# Equivalence of exact decoupling schemes

## Problem 1. The freedom left by decoupling

**Lecturer:** Let $h$ be a Hermitian $2n\times2n$ matrix in an orthonormal basis, divided into $n\times n$ blocks $h_{ij}$. Assume that a gap separates its $n$ highest eigenvalues from its $n$ lowest. The eigenvectors of the highest ones span the *upper subspace*. Call a unitary $U$ a *decoupling* if

$$U^\dagger hU=\begin{pmatrix}h_+&0\\0&h_-\end{pmatrix}$$

and $h_+$ carries the $n$ highest eigenvalues. Show that any two decouplings $U^a$ and $U^b$ differ by a block-diagonal unitary.

### Solution

**Student:** Why the clause about eigenvalues? Block-diagonal form ought to be enough.

**Lecturer:** Exchange the two block columns of $U$. The new matrix still makes $h$ block-diagonal, yet it differs from $U$ by an off-diagonal unitary. The clause excludes that case.

Now put $V=U^{a\dagger}U^b$. The two transformed Hamiltonians satisfy $(U^{a\dagger}hU^a)V=V(U^{b\dagger}hU^b)$, and the upper right block of this equation is

$$h_+^aV_{12}=V_{12}h_-^b .$$

Take its matrix element between an eigenvector $f$ of $h_+^a$ and an eigenvector $g$ of $h_-^b$, with eigenvalues $\epsilon_+$ and $\epsilon_-$:

$$(\epsilon_+-\epsilon_-)\,f^\dagger V_{12}\,g=0 .$$

**Student:** A degeneracy could make the bracket vanish.

**Lecturer:** The two eigenvalues lie on opposite sides of the gap, so the bracket is nonzero whatever degeneracies occur within each group. Both sets of eigenvectors are complete, hence $V_{12}=0$. The lower left block gives $V_{21}=0$ in the same way. Therefore

$$U^b=U^a\begin{pmatrix}u&0\\0&v\end{pmatrix},\qquad h_+^b=u^\dagger h_+^au, \tag{1}$$

with $u$ and $v$ unitary.

## Problem 2. One matrix X

**Lecturer:** Assume that the block $U_{11}$ of one decoupling is invertible. Show that $X=U_{21}U_{11}^{-1}$ is the same for all decouplings, and build a decoupling from $X$ alone.

### Solution

**Student:** By (1), $U_{11}^b=U_{11}^au$ and $U_{21}^b=U_{21}^au$. So every $U_{11}$ is invertible, and $u$ cancels in $X$. But what is left of $h$ in this ratio?

**Lecturer:** Its upper subspace. The first block column of $U$ spans that subspace, and multiplying it from the right by $U_{11}^{-1}$ gives the basis $\binom{1}{X}$. The subspace is invariant under $h$, so $h\binom{1}{X}=\binom{1}{X}L$ for some matrix $L$. The upper row gives $L=h_{11}+h_{12}X$, and the lower row becomes

$$h_{21}+h_{22}X=X(h_{11}+h_{12}X). \tag{2}$$

**Student:** That is quadratic. Two schemes could land on different roots.

**Lecturer:** Different roots describe different invariant subspaces. Our definition selects the root for which $L$ has the $n$ highest eigenvalues. With that root and positive square roots, define

$$U_X=\begin{pmatrix}R&-X^\dagger\tilde R\\XR&\tilde R\end{pmatrix},\qquad R=(1+X^\dagger X)^{-1/2},\quad \tilde R=(1+XX^\dagger)^{-1/2}. \tag{3}$$

The factors $R$ and $\tilde R$ make each block column orthonormal, and the two block columns are orthogonal to each other. The first spans the upper subspace, so the second spans its complement, which is invariant because $h$ is Hermitian. Thus $U_X$ is a decoupling. It defines the exact two-component (X2C) Hamiltonian

$$h_{\rm X2C}=R\,(h_{11}+h_{12}X+X^\dagger h_{21}+X^\dagger h_{22}X)\,R .$$

## Problem 3. Decoupling in stages

**Lecturer:** The Barysz–Sadlej–Snijders (BSS) scheme first applies a unitary $U^0$. For the Dirac equation this is defined as the free-particle Foldy–Wouthuysen transformation; here let it be any unitary. Assume that $U^{0\dagger}hU^0$ also meets the invertibility premise of Problem 2, and call its ratio matrix $Y$. Express $X$ through $U^0$ and $Y$.

### Solution

**Student:** The second stage is $U_Y$, built as in (3), so $U^{\rm BSS}=U^0U_Y$. With $R_Y=(1+Y^\dagger Y)^{-1/2}$, its first block column is

$$U_{11}^{\rm BSS}=(U_{11}^0+U_{12}^0Y)R_Y,\qquad U_{21}^{\rm BSS}=(U_{21}^0+U_{22}^0Y)R_Y .$$

The factor $R_Y$ cancels in the ratio:

$$X=(U_{21}^0+U_{22}^0Y)(U_{11}^0+U_{12}^0Y)^{-1}. \tag{4}$$

But I have not shown that the inverse exists.

**Lecturer:** The product $U^0U_Y$ is a decoupling of $h$, so its upper left block is invertible by Problem 2. Since $R_Y$ is invertible, so is the bracket. Problem 2 also shows that (4) is the very $X$ of the X2C scheme.

**Student:** The Douglas–Kroll–Hess (DKH) scheme has infinitely many stages. Does the argument survive?

**Lecturer:** There $U^{\rm DKH}=U^0e^{W_1}e^{W_2}\cdots$, where the anti-Hermitian, off-diagonal $W_j$ removes the coupling of the blocks at order $j$ in a chosen perturbation. Assume that the product converges to a decoupling in our sense. Problems 1 and 2 make no use of how a decoupling was constructed, so the limit has the same $X$ and the same upper spectrum. A truncated product that leaves an off-diagonal remainder does not meet their premise.

## Problem 4. The residual rotation

**Student:** With one $X$ and one spectrum, surely $h_{\rm BSS}=h_{\rm X2C}$.

**Lecturer:** Equation (1) gives $h_{\rm BSS}=u^\dagger h_{\rm X2C}u$. Find $u$, decide when it equals 1, and determine its effect on expectation values.

### Solution

**Lecturer:** Take $U^a=U_X$ in (1). The upper left block reads $U_{11}^{\rm BSS}=Ru$, so

$$u=(1+X^\dagger X)^{1/2}\,(U_{11}^0+U_{12}^0Y)\,(1+Y^\dagger Y)^{-1/2}. \tag{5}$$

The product $Ru$ is a positive definite Hermitian matrix times a unitary one. This polar decomposition is unique for an invertible matrix. Hence $u=1$ if and only if $U_{11}^{\rm BSS}$ is Hermitian and positive definite. Likewise, the $u$ of infinite-order DKH is the unitary polar factor of $U_{11}^{\rm DKH}$.

**Student:** Then I choose $U^0=U_{X_0}$, of the form (3). Both stages now have positive definite upper left blocks. Why should their product lack one?

**Lecturer:** Because the off-diagonal blocks contribute to it. Let $X_0$ and $Y$ be small and of the same order. Equation (4) gives $X=X_0+Y$ to first order. Through second order,

$$U_{11}^{\rm BSS}\simeq1-\tfrac12X_0^\dagger X_0-X_0^\dagger Y-\tfrac12Y^\dagger Y,\qquad R^{-1}\simeq1+\tfrac12(X_0+Y)^\dagger(X_0+Y),$$

and their product is

$$u\simeq1-\tfrac12(X_0^\dagger Y-Y^\dagger X_0)=1+\tfrac12[G_{X_0},G_Y]_{11},\qquad G_Z=\begin{pmatrix}0&-Z^\dagger\\Z&0\end{pmatrix}.$$

Since $U_Z\simeq1+G_Z$ to first order, the leading term of $u-1$ comes from the commutator of the two generators.

**Student:** Then the schemes have different eigenvectors and predict different properties.

**Lecturer:** The eigenvectors are related by $\chi_{\rm BSS}=u^\dagger\chi_{\rm X2C}$. An observable $O$ must undergo the same change of picture as $h$, becoming $O_+=(U^\dagger OU)_{11}$ on the upper subspace. By (1), $O_{\rm BSS}=u^\dagger O_{\rm X2C}u$. The factors $u$ cancel in $\chi^\dagger O_+\chi$, so the expectation values agree.

## Problem 5. Two rotations in the four-band Bi₂Se₃ model

**Lecturer:** Define the model on two orbitals of opposite parity, each with a spin doublet on which the Pauli matrices $\sigma_i$ act:

$$h=m\beta+\boldsymbol\alpha\cdot\mathbf p,\qquad \beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\quad \alpha_i=\begin{pmatrix}0&\sigma_i\\\sigma_i&0\end{pmatrix}.$$

At wave vector $\mathbf k$, set $\mathbf p=(Ak_x,Ak_y,A_zk_z)$ and $m=\Delta/2-Bk^2$. The gap at $\mathbf k=0$ is $\Delta$, and the first block is the orbital that lies higher there. A term proportional to the unit matrix would affect no decoupling and is omitted.

Take $k_y=0$ and $m,p_x,p_z>0$. Decouple $h$ once in a single step, and once by removing first $p_z$ and then $p_x$. Find $u$.

### Solution

**Student:** The matrices $\beta$ and $\alpha_i$ anticommute and square to 1. Since $h$ is traceless, its eigenvalues are $\pm E$, each twice, with $E=\sqrt{m^2+p_x^2+p_z^2}$. The matrix

$$X=\frac{p_x\sigma_x+p_z\sigma_z}{E+m} \tag{6}$$

solves (2) with $L=m+(p_x^2+p_z^2)/(E+m)=E$, so it is the required root.

**Lecturer:** For the two-stage route put $E_0=\sqrt{m^2+p_z^2}$ and $\tan\theta_0=p_z/m$, with all rotation angles between $0$ and $\pi/2$. The first rotation is

$$U^0=e^{-\theta_0\beta\alpha_z/2}=\cos\frac{\theta_0}{2}\begin{pmatrix}1&-t_0\sigma_z\\t_0\sigma_z&1\end{pmatrix},\qquad t_0=\tan\frac{\theta_0}{2}=\frac{p_z}{E_0+m}.$$

It turns $m\beta+p_z\alpha_z$ into $E_0\beta$. It leaves $\alpha_x$ unchanged, because $\alpha_x$ commutes with $\beta\alpha_z$. Thus $U^{0\dagger}hU^0=E_0\beta+p_x\alpha_x$. The second rotation, with $\tan\theta_1=p_x/E_0$, is

$$U_Y=e^{-\theta_1\beta\alpha_x/2},\qquad Y=t_1\sigma_x,\qquad t_1=\tan\frac{\theta_1}{2}=\frac{p_x}{E+E_0}.$$

The generators do not commute: $[\beta\alpha_z,\beta\alpha_x]=-2i\Sigma_y$, where $\Sigma_i=\mathrm{diag}(\sigma_i,\sigma_i)$.

**Student:** Using $\sigma_z\sigma_x=i\sigma_y$ in (4), I get

$$X=(t_0\sigma_z+t_1\sigma_x)(1-it_0t_1\sigma_y)^{-1}=\frac{t_1(1+t_0^2)\,\sigma_x+t_0(1-t_1^2)\,\sigma_z}{1+t_0^2t_1^2}.$$

This treats $x$ and $z$ differently, whereas (6) does not.

**Lecturer:** Insert $t_0^2=(E_0-m)/(E_0+m)$ and $t_1^2=(E-E_0)/(E+E_0)$:

$$1+t_0^2=\frac{2E_0}{E_0+m},\qquad 1-t_1^2=\frac{2E_0}{E+E_0},\qquad 1+t_0^2t_1^2=\frac{2E_0(E+m)}{(E_0+m)(E+E_0)}.$$

The intermediate energy $E_0$ cancels, and you recover (6). It remains in $u$. The block

$$U_{11}^{\rm BSS}=\cos\frac{\theta_0}{2}\cos\frac{\theta_1}{2}\,(1-it_0t_1\sigma_y)$$

is a positive number times a unitary matrix, so its polar factor is

$$u=e^{-i\varphi\sigma_y/2},\qquad \tan\frac\varphi2=t_0t_1=\frac{p_xp_z}{(E_0+m)(E+E_0)}. \tag{7}$$

This is a spin rotation about $y$ through a nonzero angle $\varphi$.

**Student:** And DKH, with $p_x\alpha_x$ as the perturbation?

**Lecturer:** After $U^0$, a rotation $e^{-\theta\beta\alpha_x/2}$ leaves the coupling $(p_x\cos\theta-E_0\sin\theta)\alpha_x$. To cancel it order by order, take $W_j$ as the term of order $j$ in $-\tfrac12\beta\alpha_x\arctan(p_x/E_0)$. These terms commute, and their series converges for $p_x<E_0$. In that range the DKH product equals $U^0U_Y$ and has the same $u$.

## Problem 6. Different matrices with one spectrum

**Student:** In this model $h_{\rm X2C}$ is $E$ times the unit matrix. Your $u$ commutes with it and changes nothing.

**Lecturer:** Then split the doublet. At the chosen $\mathbf k$, add an exchange term $\lambda\,\boldsymbol\Sigma\cdot\hat{\mathbf p}$, with $\hat{\mathbf p}=\mathbf p/|\mathbf p|$ and $0<\lambda<E$. Keep the same $U^0$. Find the upper block for X2C and for both orders of the two rotations.

Identify $\Delta$ with the compiled band gap of Bi₂Se₃, 0.3 eV (Park 2016). The other parameters are assumed, so the results are the model's: $A$ = 4 eV Å, $A_z$ = 2 eV Å, $B$ = 10 eV Å² and $\lambda$ = 20 meV. Evaluate at $k_x$ = 0.03 Å⁻¹ and $k_z$ = 0.05 Å⁻¹.

### Solution

**Lecturer:** The added term commutes with $h$, whose blocks are multiples of 1 and $\boldsymbol\sigma\cdot\mathbf p$. The eigenvalues become $E\pm\lambda$ and $-E\pm\lambda$. Since $\lambda<E$, the upper subspace is unchanged, and so are $X$, $Y$ and $u$. The term also commutes with $U_X$, which gives $h_{\rm X2C}=E+\lambda\,\boldsymbol\sigma\cdot\hat{\mathbf p}$.

Write $\hat{\mathbf p}=(\sin\gamma,0,\cos\gamma)$ and define

$$H(\vartheta)=E+\lambda\begin{pmatrix}\cos\vartheta&\sin\vartheta\\\sin\vartheta&-\cos\vartheta\end{pmatrix}.$$

Equation (7) gives $u^\dagger\sigma_zu=\sigma_z\cos\varphi-\sigma_x\sin\varphi$ and $u^\dagger\sigma_xu=\sigma_x\cos\varphi+\sigma_z\sin\varphi$. Therefore

$$h_{\rm X2C}=H(\gamma),\qquad h_{\rm BSS}=u^\dagger h_{\rm X2C}u=H(\gamma-\varphi).$$

**Student:** Removing $p_x$ first replaces $\sigma_z\sigma_x$ by $\sigma_x\sigma_z=-i\sigma_y$, so the rotation reverses its sense. The result is $H(\gamma+\varphi')$, where $\varphi'$ follows from (7) with $E_0$ replaced by $\sqrt{m^2+p_x^2}$.

Compared with X2C, removing $p_z$ first raises the diagonal element $H_{11}$, and removing $p_x$ first lowers it. The plot shows $H_{11}-E$ against $k_x$ at $k_z$ = 0.05 Å⁻¹, with the other parameters as given. The three curves meet at $k_x=0$, where one rotation suffices, and separate as $k_x$ grows, while the highest eigenvalue stays $\lambda$ = 20 meV above $E$ in every scheme (horizontal line).

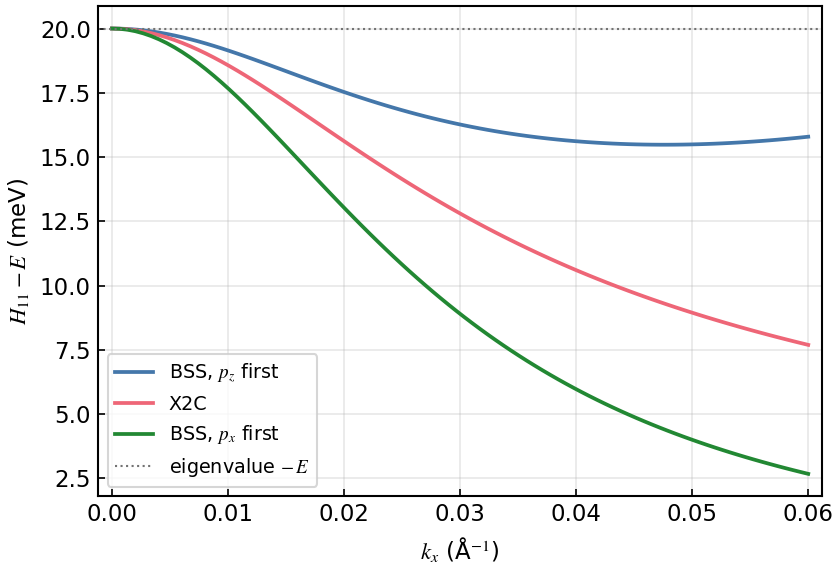

The inputs give $m$ = 116 meV, $p_x$ = 120 meV and $p_z$ = 100 meV. Then $E_0$ = 153.2 meV and $E$ = 194.6 meV, and the angles are $\varphi$ = 14.6° and $\varphi'$ = 13.4°.

| Scheme | $\vartheta$ (degrees) | $H_{11}$ (meV) | $H_{22}$ (meV) | $H_{12}$ (meV) |
|---|---|---|---|---|
| X2C | 50.2 | 207.4 | 181.8 | 15.4 |
| BSS, $p_z$ first | 35.6 | 210.8 | 178.3 | 11.6 |
| BSS, $p_x$ first | 63.6 | 203.5 | 185.7 | 17.9 |

The three matrices differ, yet each has the eigenvalues 174.6 meV and 214.6 meV. Can ignoring $u$ then produce a wrong number at all?

**Lecturer:** It can, if you mix pictures. The observable $\boldsymbol\Sigma\cdot\hat{\mathbf p}$ has the value 1 in the highest state, and each scheme reproduces this with its own transformed operator. The highest eigenvector of $H(\gamma-\varphi)$, however, has its spin at the angle $\gamma-\varphi$, while the X2C operator $\boldsymbol\sigma\cdot\hat{\mathbf p}$ measures along $\gamma$. Combining these two gives $\cos\varphi$ = 0.968. Replacing the operator by $u^\dagger(\boldsymbol\sigma\cdot\hat{\mathbf p})u$ turns its axis to $\gamma-\varphi$ and restores the value 1.